\section*{Zero-bias Schottky detector: series resistance, ideality factor and best NEP from four readings}

\subsection*{Data and question}

I have a low-barrier silicon Schottky diode, used as a zero-bias square-law detector at 300 K. The readings below are made for this exercise and rounded as data are. The low-frequency slope resistance at zero bias is 3000 $\Omega$ and the low-frequency parallel capacitance is 100 fF. The noise-equivalent power (NEP), with the matching network retuned at each frequency, is

\begin{center}
\begin{tabular}{cc}
$f$ (GHz) & NEP (pW/$\sqrt{\mathrm{Hz}}$)\\
\hline
1 & 0.138\\
6 & 0.249\\
10 & 0.452
\end{tabular}
\end{center}

The relative standard errors, rounding included, are 3 \% for each NEP, 1 \% for the resistance and 2 \% for the capacitance. I take them as independent, and treat temperature and frequency as exact.

I want the series resistance $R_s$ and the ideality factor $n$. I also want the junction resistance that would give the lowest NEP at 10 GHz, and that lowest value. The first and last NEP readings go into the inference; the middle one is kept back as a check.

\subsection*{Model}

The junction is a resistance $R_j$ in parallel with a capacitance $C_j$, and $R_s$ is in series with both. The junction current obeys
\begin{equation}
I=I_s\left(e^{V/(nV_T)}-1\right),\qquad V_T=\frac{kT}{q},\qquad R_j=\frac{nV_T}{I_s},
\end{equation}
where the last expression is the inverse slope at $V=0$. My premises are:
\begin{itemize}
\item lossless matching, so the available source power $P$ is all absorbed in the diode;
\item a sinusoidal radio-frequency junction voltage of peak amplitude $v\ll nV_T$;
\item an open-circuit output, at output frequencies far below $1/(2\pi R_jC_j)$;
\item Johnson noise of the diode as the sole noise;
\item $R_s\ll R_j$.
\end{itemize}

\textbf{Rectified voltage.} No direct current flows at an open output, so the output voltage equals the mean junction voltage $V_0$. Setting the cycle average of $I$ to zero gives
\begin{equation}
V_0=-nV_T\ln\left[\frac{1}{2\pi}\int_0^{2\pi}e^{(v/nV_T)\cos\theta}\,d\theta\right]
\simeq-\frac{v^2}{4nV_T}
\end{equation}
to second order in $v$.

\textbf{Absorbed power.} The junction admittance is $Y=1/R_j+i\omega C_j$. The current amplitude is $v|Y|$, and it also flows through $R_s$. Hence
\begin{equation}
P=\frac{v^2}{2}\left(\frac{1}{R_j}+R_s|Y|^2\right)
=\frac{v^2}{2R_j}\left(1+\frac{R_s}{R_j}+\omega^2C_j^2R_sR_j\right).
\end{equation}
I drop $R_s/R_j$ but keep the last term, whose size depends on frequency. The responsivity is then
\begin{equation}
\beta_v=\frac{|V_0|}{P}=\frac{R_j}{2nV_T\left(1+\omega^2C_j^2R_sR_j\right)}.
\end{equation}

\textbf{NEP.} At zero bias the diode is in thermal equilibrium. By Nyquist's theorem its one-sided noise voltage density is $\sqrt{4kT(R_j+R_s)}\simeq\sqrt{4kTR_j}$. Dividing by $\beta_v$,
\begin{equation}
\mathrm{NEP}=4nV_T\sqrt{\frac{kT}{R_j}}\left(1+\omega^2C_j^2R_sR_j\right).
\end{equation}

\subsection*{Inverting the readings}

For a fixed diode the NEP is linear in $f^2$. Let $N_1$ and $N_2$ be the readings at $f_1=$ 1 GHz and $f_2=$ 10 GHz, with $\rho=f_1/f_2$ and $\omega_2=2\pi f_2$. I define
\begin{equation}
x=\omega_2^2C_j^2R_sR_j,\qquad N_0=4nV_T\sqrt{\frac{kT}{R_j}},
\end{equation}
so that $N_1=N_0(1+\rho^2x)$ and $N_2=N_0(1+x)$. Elimination gives
\begin{equation}
x=\frac{N_2-N_1}{N_1-\rho^2N_2},\qquad
N_0=\frac{N_1-\rho^2N_2}{1-\rho^2}.
\end{equation}
The numbers are $x=$ 2.35 and $N_0=$ 0.135 pW/$\sqrt{\mathrm{Hz}}$.

Before using them I predict the reading I kept back. At 6 GHz the line gives 0.249 pW/$\sqrt{\mathrm{Hz}}$, which agrees with the reading of 0.249 within the error of that reading.

The definitions of $x$ and $N_0$ now yield the two parameters:
\begin{equation}
R_s=\frac{x}{\omega_2^2C_j^2R_j},\qquad
n=\frac{N_0}{4V_T}\sqrt{\frac{R_j}{kT}}.
\end{equation}
I find $R_s=$ 19.9 $\Omega$ and $n=$ 1.11.

\subsection*{The best junction resistance}

Suppose I can change $I_s$, and with it $R_j$, while $C_j$, $R_s$, $n$ and $T$ stay fixed. At $\omega=\omega_2$ the NEP varies as $R_j^{-1/2}+\omega^2C_j^2R_sR_j^{1/2}$. The first term falls with $R_j$ because responsivity grows faster than noise voltage. The second rises because more of the power is lost in $R_s$. The derivative vanishes where the two terms are equal:
\begin{equation}
R_{\mathrm{opt}}=\frac{1}{\omega^2C_j^2R_s},\qquad
\mathrm{NEP}_{\min}=8n\frac{kT}{q}\,\omega C_j\sqrt{kTR_s}.
\end{equation}
This is a minimum, since the NEP grows without bound both as $R_j\to0$ and as $R_j\to\infty$ in the formula.

In terms of the readings the same results are
\begin{equation}
R_{\mathrm{opt}}=\frac{R_j}{x},\qquad
\mathrm{NEP}_{\min}=2N_0\sqrt{x}
=\frac{2\sqrt{(N_2-N_1)(N_1-\rho^2N_2)}}{1-\rho^2}.
\end{equation}
So the capacitance reading is needed for $R_s$ but not for the optimum. The minimum NEP needs neither resistance nor capacitance: two NEP readings and their frequency ratio suffice.

The values are $R_{\mathrm{opt}}=$ 1275 $\Omega$ and $\mathrm{NEP}_{\min}=$ 0.414 pW/$\sqrt{\mathrm{Hz}}$. My diode has too large a junction resistance for 10 GHz. To see what this costs, I divide the NEP by its minimum:
\begin{equation}
\frac{\mathrm{NEP}(R_j)}{\mathrm{NEP}_{\min}}
=\frac12\left(\sqrt{\frac{R_j}{R_{\mathrm{opt}}}}+\sqrt{\frac{R_{\mathrm{opt}}}{R_j}}\right)
=\cosh\left(\frac12\ln\frac{R_j}{R_{\mathrm{opt}}}\right).
\end{equation}
For the present diode the ratio is 1.09.

The plot below shows the NEP at 10 GHz against $R_j$, with $C_j=$ 100 fF, $R_s=$ 19.9 $\Omega$, $n=$ 1.11 and $T=$ 300 K held fixed. The measured diode lies to the right of the shallow minimum at $R_{\mathrm{opt}}$, where the NEP rises only slowly with $R_j$. Towards small $R_j$ it climbs much more steeply.

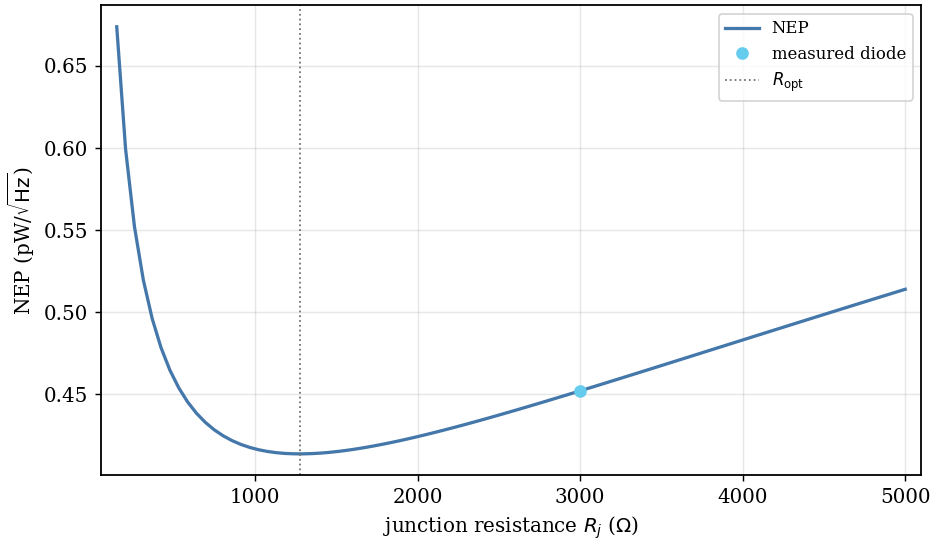

If the current is thermionic emission with a fixed prefactor, $I_s\propto e^{-\Phi/kT}$ for barrier height $\Phi$, so $R_j\propto e^{\Phi/kT}$ at fixed $n$ and $T$. The barrier should then be lower by $kT\ln(R_j/R_{\mathrm{opt}})=$ 22.1 meV.

\subsection*{How the errors carry through}

I write $u(y)$ for the relative standard error of $y$ and work to first order. Differentiating $\ln x$ gives
\begin{equation}
\frac{\partial\ln x}{\partial\ln N_2}=-\frac{\partial\ln x}{\partial\ln N_1}
=S,\qquad
S=\frac{N_1N_2(1-\rho^2)}{(N_2-N_1)(N_1-\rho^2N_2)}.
\end{equation}
The weights are opposite because $x$ depends on the ratio $N_2/N_1$. For $N_0$ the weights are
\begin{equation}
\frac{\partial\ln N_0}{\partial\ln N_1}=A=\frac{N_1}{N_1-\rho^2N_2},\qquad
\frac{\partial\ln N_0}{\partial\ln N_2}=1-A.
\end{equation}
Here $S=$ 1.47 and $A=$ 1.03. With a common size $u_N$ for the two independent NEP errors,
\begin{align}
u(x)^2&=2S^2u_N^2,\\
u(R_s)^2&=u(x)^2+u(R_j)^2+4u(C_j)^2,\\
u(R_{\mathrm{opt}})^2&=u(x)^2+u(R_j)^2,\\
u(n)^2&=\left[A^2+(1-A)^2\right]u_N^2+\tfrac14u(R_j)^2.
\end{align}
For the minimum, $\ln\mathrm{NEP}_{\min}=\ln2+\ln N_0+\tfrac12\ln x$. Its weight on $N_1$ is $g=A-S/2$ and its weight on $N_2$ is $1-g$, so
\begin{equation}
u(\mathrm{NEP}_{\min})^2=\left[g^2+(1-g)^2\right]u_N^2.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Quantity & Value & Standard error & Relative error (\%)\\
\hline
$R_s$ ($\Omega$) & 19.9 & 1.5 & 7.5\\
$n$ & 1.11 & 0.035 & 3.1\\
$R_{\mathrm{opt}}$ ($\Omega$) & 1275 & 81 & 6.3\\
$\mathrm{NEP}_{\min}$ (pW/$\sqrt{\mathrm{Hz}}$) & 0.414 & 0.0095 & 2.3
\end{tabular}
\end{center}

Three consequences follow.

First, I must not insert the separate errors of $n$, $C_j$ and $R_s$ into the formula for $\mathrm{NEP}_{\min}$ as if they were independent. That would give 5.3 \%, more than the correct 2.3 \%. The errors are correlated: $n$ and $R_s$ come from the same readings, and the capacitance error in $R_s$ cancels the one in $C_j$.

Second, an additional calibration error that multiplies both NEP readings by the same factor leaves $x$, $R_s$ and $R_{\mathrm{opt}}$ unchanged. It passes in full to $n$ and $\mathrm{NEP}_{\min}$.

Third, the error of $R_{\mathrm{opt}}$ hardly matters for the design. The hyperbolic cosine is flat at its minimum, so a junction resistance one standard error above the true optimum raises the NEP by 0.047 \%.

\subsection*{Was it fair to drop $R_s/R_j$?}

With $\varepsilon=R_s/R_j$ kept in both power and noise, the NEP is multiplied by
\begin{equation}
K=\sqrt{1+\varepsilon}\left(1+\frac{\varepsilon}{1+\omega^2C_j^2R_sR_j}\right).
\end{equation}
For the measured diode $K$ is largest at the lowest frequency. With the inferred parameters, $K-1$ at 1 GHz is 0.98 \%, below the error of the NEP reading.

The slope resistance is really $R_j+R_s$, which exceeds $R_j$ by 0.66 \%. The low-frequency parallel capacitance follows from the term of the diode admittance linear in $\omega$ and equals $C_j/(1+\varepsilon)^2$. This is 1.3 \% below $C_j$. Both shifts lie within the errors of their readings.

At the optimum $\omega^2C_j^2R_sR_j=1$ and $\varepsilon=(\omega C_jR_s)^2$. There $K-1=$ 1.6 \%, which is below the standard error of $\mathrm{NEP}_{\min}$. The inferred parameters are therefore consistent with the premise $R_s\ll R_j$ at the accuracy of these data.